\section*{Variational singlet of a degenerate Anderson impurity: limits and scaling}

\textbf{Problem.} An $N$-fold degenerate level $\epsilon_f$ with $U=\infty$ hybridises at zero temperature with a flat band $-B<\epsilon<B$, filled up to $\epsilon=0$. Find the singlet energy at leading order in $1/N$, its scaling form, limits and crossovers. Evaluate them for a model of YbAl$_3$ with $N=8$.

\subsection*{(a) Singlet energy}

Let $\Delta=\pi\rho V^2$, with hopping $V$ and density of states $\rho$ per channel, and $\Gamma=N\Delta/\pi$. With energy-normalised band operators and at most one $f$ particle,
\begin{equation}
H=\sum_{m=1}^{N}\Big\{\epsilon_f f_m^\dagger f_m+\int_{-B}^{B}\!d\epsilon\,\Big[\epsilon\,c_{\epsilon m}^\dagger c_{\epsilon m}+\sqrt{\Delta/\pi}\,\big(f_m^\dagger c_{\epsilon m}+\mathrm{h.c.}\big)\Big]\Big\}.
\end{equation}
The filled sea with an empty level, $|0\rangle$, defines zero energy. It couples with amplitude $\sqrt\Gamma$ to the singlets $|\epsilon\rangle=N^{-1/2}\sum_m f_m^\dagger c_{\epsilon m}|0\rangle$ of energy $\epsilon_f-\epsilon$. Their coupling to singlets with a particle--hole pair is $\sqrt{\Gamma/N}$, which vanishes as $N\to\infty$ at fixed $\Gamma$.

For the trial state $|0\rangle+\int_{-B}^0a(\epsilon)|\epsilon\rangle\,d\epsilon$, stationarity of the energy $E_0$ requires
\begin{equation}
E_0=\sqrt\Gamma\int_{-B}^0a\,d\epsilon,\qquad (E_0-\epsilon_f+\epsilon)\,a=\sqrt\Gamma .
\end{equation}
With $\delta=\epsilon_f-E_0>0$, we have $a=-\sqrt\Gamma/(\delta-\epsilon)$ and
\begin{equation}\label{eq:root}
\epsilon_f-\delta=\Gamma\ln\frac{\delta}{\delta+B}.
\end{equation}
The relative $f^1$ weight and the occupation are
\begin{equation}\label{eq:nf}
C=\int_{-B}^0a^2\,d\epsilon=\frac{\Gamma B}{\delta(\delta+B)},\qquad n_f=\frac{C}{1+C}.
\end{equation}
As $\delta$ runs from $0$ to $\infty$, $\epsilon_f$ in \eqref{eq:root} rises from $-\infty$ to $\infty$ with slope $1+C$. The positive root is therefore unique, and $n_f=\partial E_0/\partial\epsilon_f$.

\subsection*{(b) Dimensional analysis}

$N$ and $\Delta$ enter through $\Gamma$, so three energies leave two ratios, $\eta=\epsilon_f/\Gamma$ and $b=B/\Gamma$. For $x=\delta/\Gamma$,
\begin{equation}\label{eq:scale}
x+\ln x=\eta^*+\ln(1+x/b),\qquad \eta^*=\eta+\ln b .
\end{equation}
Differentiating \eqref{eq:root} at fixed $\epsilon_f$ and $B$ gives the sensitivity to $N\Delta$:
\begin{equation}
S=\frac{\partial\ln\delta}{\partial\ln\Gamma}=(1-n_f)\,\frac{\delta-\epsilon_f}{\delta}.
\end{equation}

\subsection*{(c) Limits}

\textbf{Wide band, $\delta\ll B$.} Dropping the last logarithm in \eqref{eq:scale} gives $x=w\equiv W(e^{\eta^*})$, with $W$ the principal Lambert function. Linearising, $(1+1/w)(x-w)=w/b$, so
\begin{equation}\label{eq:wide}
\delta\simeq\Gamma w+\frac{\Gamma^2}{B}\,\frac{w^2}{1+w}.
\end{equation}
At leading order $n_f=1/(1+w)$, and $B$ is absorbed into the shifted level $\Gamma\eta^*=\epsilon_f+\Gamma\ln(B/\Gamma)$. For $B\to\infty$ at fixed $\epsilon_f$ and $\Gamma$, iterating $w=\eta^*-\ln w$ gives $w\simeq\eta^*-\ln\eta^*$: the level empties logarithmically.

\textbf{Kondo regime: deep level, or small $\Gamma$ with $\epsilon_f<0$.} Exponentiating \eqref{eq:root},
\begin{equation}
\delta=\delta_0\Big(1+\frac{\delta}{B}\Big)e^{-\delta/\Gamma},\qquad \delta_0=B\exp\Big(-\frac{\pi|\epsilon_f|}{N\Delta}\Big).
\end{equation}
For $\delta_0\ll\Gamma$ and $\delta_0\ll B$, one iteration gives
\begin{equation}\label{eq:kondo}
\delta\simeq\delta_0-\delta_0^2\Big(\frac1\Gamma-\frac1B\Big).
\end{equation}
Here $1-n_f\simeq\delta_0/\Gamma$ and $S\simeq|\epsilon_f|/\Gamma$. As $\Gamma\to0$, $\delta$ vanishes faster than any power of $\Gamma$.

\textbf{Empty level: high level, or small $\Gamma$ or $B$ with $\epsilon_f>0$.} Put $L=\ln(1+B/\epsilon_f)$. For $\Gamma L\ll\epsilon_f$, iterating $\delta=\epsilon_f+\Gamma\ln(1+B/\delta)$ twice gives
\begin{equation}\label{eq:empty}
\delta\simeq\epsilon_f+\Gamma L-\frac{\Gamma^2LB}{\epsilon_f(\epsilon_f+B)},
\end{equation}
with $n_f\simeq\Gamma B/[\epsilon_f(\epsilon_f+B)]$.

\textbf{Narrow band, $B\to0$ with $\epsilon_f<0$.} Write \eqref{eq:root} as $\delta=B/(e^{x-\eta}-1)$ and expand in $x$:
\begin{equation}
\delta\simeq\delta_B\Big[1-\frac{\delta_B}{\Gamma(1-e^{\eta})}\Big],\qquad \delta_B=\frac{B}{e^{-\eta}-1}.
\end{equation}
For $|\eta|\gg1$, $\delta_B$ reduces to $\delta_0$.

\textbf{Strong hybridisation, $s=\sqrt{\Gamma B}\gg B,|\epsilon_f|$.} Expanding the logarithm gives $\delta-\epsilon_f\simeq s^2/\delta-s^2B/(2\delta^2)$. Inserting $\delta=s+\kappa$ yields $2\kappa=\epsilon_f-B/2$, hence
\begin{equation}
\delta\simeq s+\frac{\epsilon_f}{2}-\frac B4,\qquad n_f\simeq\frac12-\frac{\epsilon_f+B/2}{4s}.
\end{equation}
Thus $S\to1/2$: at fixed $\Delta$, $\delta$ grows as $\sqrt N$.

\subsection*{(d) Crossovers}

Define the valence crossover by $n_f=1/2$, that is $C=1$. Equations \eqref{eq:nf} and \eqref{eq:root} give
\begin{equation}
\delta_c=\frac{\sqrt{B^2+4\Gamma B}-B}{2},\qquad \epsilon_c=\delta_c-\Gamma\ln\Big(1+\frac{B}{\delta_c}\Big).
\end{equation}
For $b\gg1$, $\delta_c\simeq\Gamma(1-1/b)$ and
\begin{equation}
\epsilon_c\simeq\Gamma\,(1-\ln b-3/b),
\end{equation}
which lies below the Fermi level. In the wide-band limit $n_f$ falls from $3/4$ to $1/4$ as $w$ rises from $1/3$ to $3$, so the crossover spans $(8/3+2\ln3)\,\Gamma$ in $\epsilon_f$.

The logarithm in \eqref{eq:root} changes from its wide-band form to its expansion in $B/\delta$ around $\delta=B$. For $\epsilon_f<B$ this occurs at
\begin{equation}
\Gamma_\times=\frac{B-\epsilon_f}{\ln2}.
\end{equation}

\subsection*{(e) Model of YbAl$_3$}

In the hole picture $f^0$ stands for $4f^{14}$ and $f^1$ for $4f^{13}$ with $J=7/2$, so $N=8$. All energies are hole energies, and $B$ is the extent of the empty electron states. Assume a single impurity with $B=2$ eV, $\Delta=50$ meV and $\epsilon_f=-0.5$ eV; the results belong to this model.

Then $\Gamma=127$ meV, $b=15.7$ and $\eta=-3.93$. Solving \eqref{eq:root},
\begin{equation}
\delta=31.3\ \mathrm{meV},\qquad E_0=-0.531\ \mathrm{eV},\qquad n_f=0.800,\qquad S=3.39.
\end{equation}
The crossovers lie at $\epsilon_c=-0.245$ eV and $\Gamma_\times=3.61$ eV, placing the model on the $f^1$, wide-band side. The exponential $\delta_0=39.4$ meV exceeds $\delta$ by 26\%, its expansion parameter being $\delta_0/\Gamma=0.309$.

The table adds the level $\epsilon_c$ and two further assumed levels. Its last two columns evaluate the cited expansion without and with its final term.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\epsilon_f$ (eV) & $n_f$ & $\delta$ (meV) & Expansion & Without (meV) & With (meV)\\
\hline
$-0.8$ & 0.972 & 3.636 & \eqref{eq:kondo} & 3.735 & 3.632\\
$-0.5$ & 0.800 & 31.30 & \eqref{eq:wide} & 30.91 & 31.30\\
$-0.245$ & 0.500 & 120.1 & \eqref{eq:wide} & 116.5 & 120.1\\
$1$ & 0.067 & 1129.7 & \eqref{eq:empty} & 1139.9 & 1128.0\\
\hline
\end{tabular}
\end{center}

In each row the correction moves the estimate closer to the root of \eqref{eq:root}.

The binding energy $\delta=\epsilon_f-E_0$ is plotted on a logarithmic axis against $\epsilon_f$ at fixed $\Gamma=127$ meV and $B=2$ eV, together with the leading forms $\Gamma w$ and $\delta_0$. The wide-band form stays just below the full root over the whole range, including the valence crossover at $\epsilon_c=-0.245$ eV. The exponential $\delta_0$ holds only for a deep level: it is already 26\% too large for the YbAl$_3$ model, and the root falls ever further below it as the level rises.

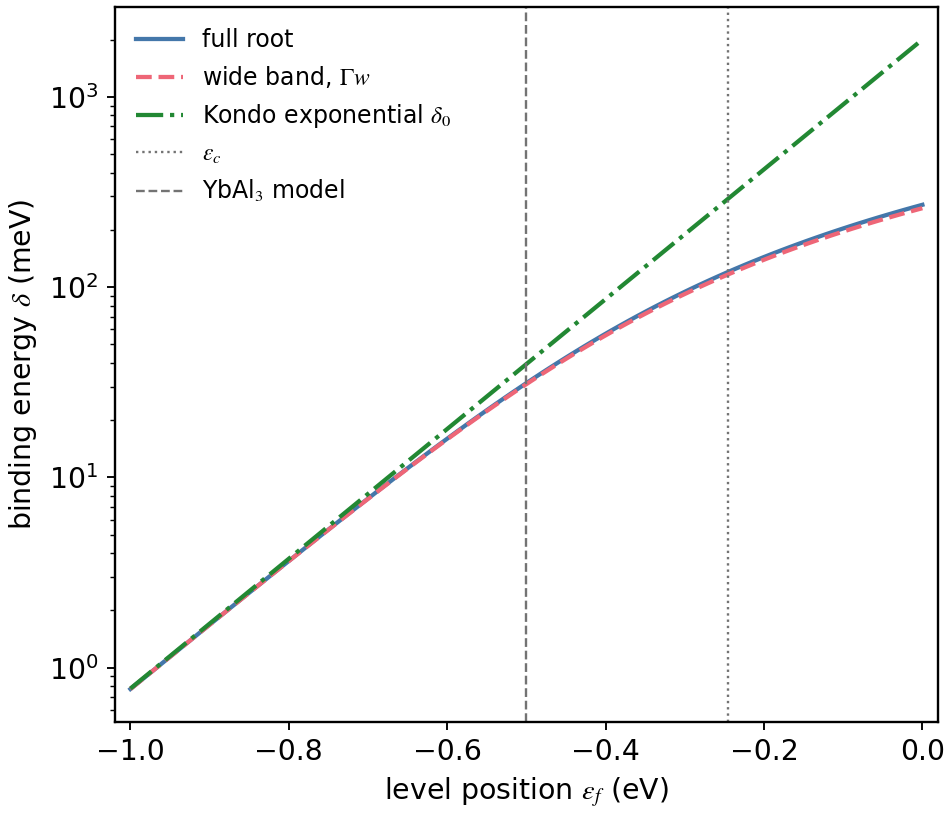

